\section{Constant absorbed power in the pad warm-up curve}

The lumped warm-up curve treats the absorbed frictional power as independent of pad temperature. Let $\theta$ be the rise of a well-mixed layer of pad and slurry, of heat capacity $C$, above the common temperature of inlet slurry and surroundings. Slurry of specific heat $c$ enters and leaves at mass flow rate $\dot m$, leaving at the layer temperature, and the surface conductance is $hA$. With $G=hA+\dot m c$ constant, the energy balance is
\begin{equation}
C\frac{d\theta}{dt}=Q-G\theta ,\qquad \theta(0)=0 .
\label{eq:balance}
\end{equation}
The assumption enters when $Q$ is set to a constant $Q_0$. The solution is then
\begin{equation}
\theta_0(t)=\Theta\left(1-e^{-t/\tau}\right),\qquad
\Theta=\frac{Q_0}{G},\qquad \tau=\frac{C}{G}.
\label{eq:zeroth}
\end{equation}

\subsection*{First correction}

Suppose instead that friction weakens linearly as the pad warms,
\begin{equation}
Q(\theta)=Q_0(1-b\theta),\qquad b>0 .
\label{eq:feedback}
\end{equation}
The dimensionless strength of this feedback is $\varepsilon=bQ_0/G$. Write $\theta=\theta_0+\theta_1+O(\varepsilon^2)$, with $\theta_1$ proportional to $\varepsilon$. The first-order terms of Eq.~\eqref{eq:balance}, divided by $C$, give
\begin{equation}
\frac{d\theta_1}{dt}+\frac{\theta_1}{\tau}=-\frac{\varepsilon}{\tau}\,\theta_0(t),\qquad \theta_1(0)=0 .
\end{equation}
The integrating factor $e^{t/\tau}$ yields
\begin{align}
\theta_1(t)&=-\frac{\varepsilon}{\tau}\int_0^t e^{-(t-s)/\tau}\,\theta_0(s)\,ds \nonumber\\
&=-\varepsilon\Theta\left[1-\left(1+\frac{t}{\tau}\right)e^{-t/\tau}\right].
\label{eq:first}
\end{align}
With $x=t/\tau$, the fractional correction is
\begin{equation}
\frac{\theta_1}{\theta_0}=-\varepsilon\left[1-\frac{x}{e^x-1}\right].
\end{equation}
Since $(e^x-1)/x=\sum_{n\ge0}x^n/(n+1)!$ increases with $x$, the magnitude of this fraction grows from zero at the start towards $\varepsilon$ at late times. The initial heating rate $Q_0/C$ is unchanged, while the plateau takes the full correction.

\subsection*{Size in a long silicon carbide polish}

Consider a model polisher running for 4 h on a silicon carbide wafer. Its assumed parameters are $Q_0=480\,\mathrm{W}$, $hA=10\,\mathrm{W/K}$, $\dot m c=14\,\mathrm{W/K}$, $C=3000\,\mathrm{J/K}$ and $b=0.005\,\mathrm{K^{-1}}$. They give $\tau=125\,\mathrm{s}$, $\Theta=20\,\mathrm{K}$ and $\varepsilon=0.100$.

\begin{center}
\begin{tabular}{lcc}
Time & $\theta_0$ (K) & $-\theta_1$ (K)\\ \hline
$t=\tau$ & 12.6 & 0.528\\
End of polish & 20 & 2
\end{tabular}
\end{center}

The correction at the end is 10\% of the uncorrected rise, against 4.18\% at $t=\tau$.

The linear law \eqref{eq:feedback} also permits a solution to all orders in $\varepsilon$:
\begin{equation}
\theta(t)=\frac{Q_0}{G+bQ_0}\left[1-e^{-(G+bQ_0)t/C}\right].
\label{eq:full}
\end{equation}
Its plateau is $\Theta/(1+\varepsilon)=18.2\,\mathrm{K}$. The first-order plateau $\Theta(1-\varepsilon)$ lies below it by $\Theta\varepsilon^2/(1+\varepsilon)=0.182\,\mathrm{K}$.

Time $t$ is varied in the plot of the fractional reduction $1-\theta/\theta_0$, with $\tau=125\,\mathrm{s}$ and $\varepsilon=0.100$ held fixed. Both curves grow from zero at the start; the first-order one approaches $\varepsilon$, while the solution to all orders levels off lower, at $\varepsilon/(1+\varepsilon)$, or 9.09\%.

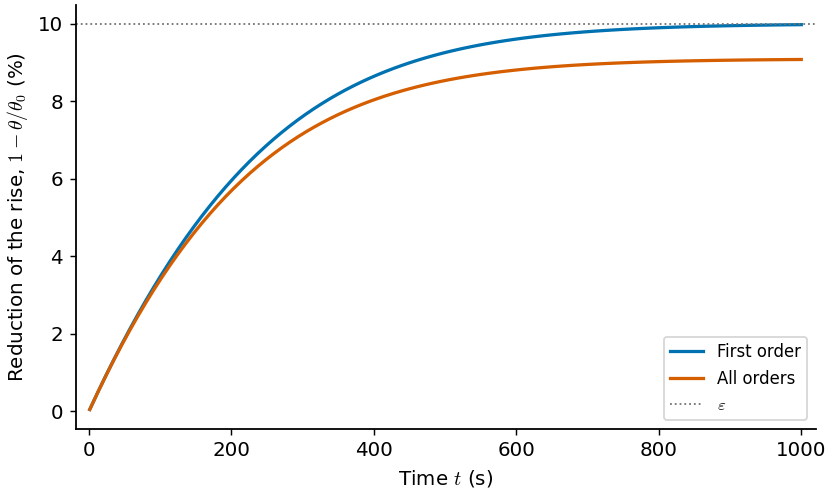

Equation~\eqref{eq:full} has the same exponential form as Eq.~\eqref{eq:zeroth}, with $G$ replaced by $G+bQ_0$. One warm-up curve at known $Q_0$ therefore determines $C$ and the sum $G+bQ_0$, but cannot separate heat loss from frictional feedback. Curves at two values of $Q_0$, with $G$ and $b$ unchanged, separate them: the ratio of $Q_0$ to the plateau rise is linear in $Q_0$, with intercept $G$ and slope $b$.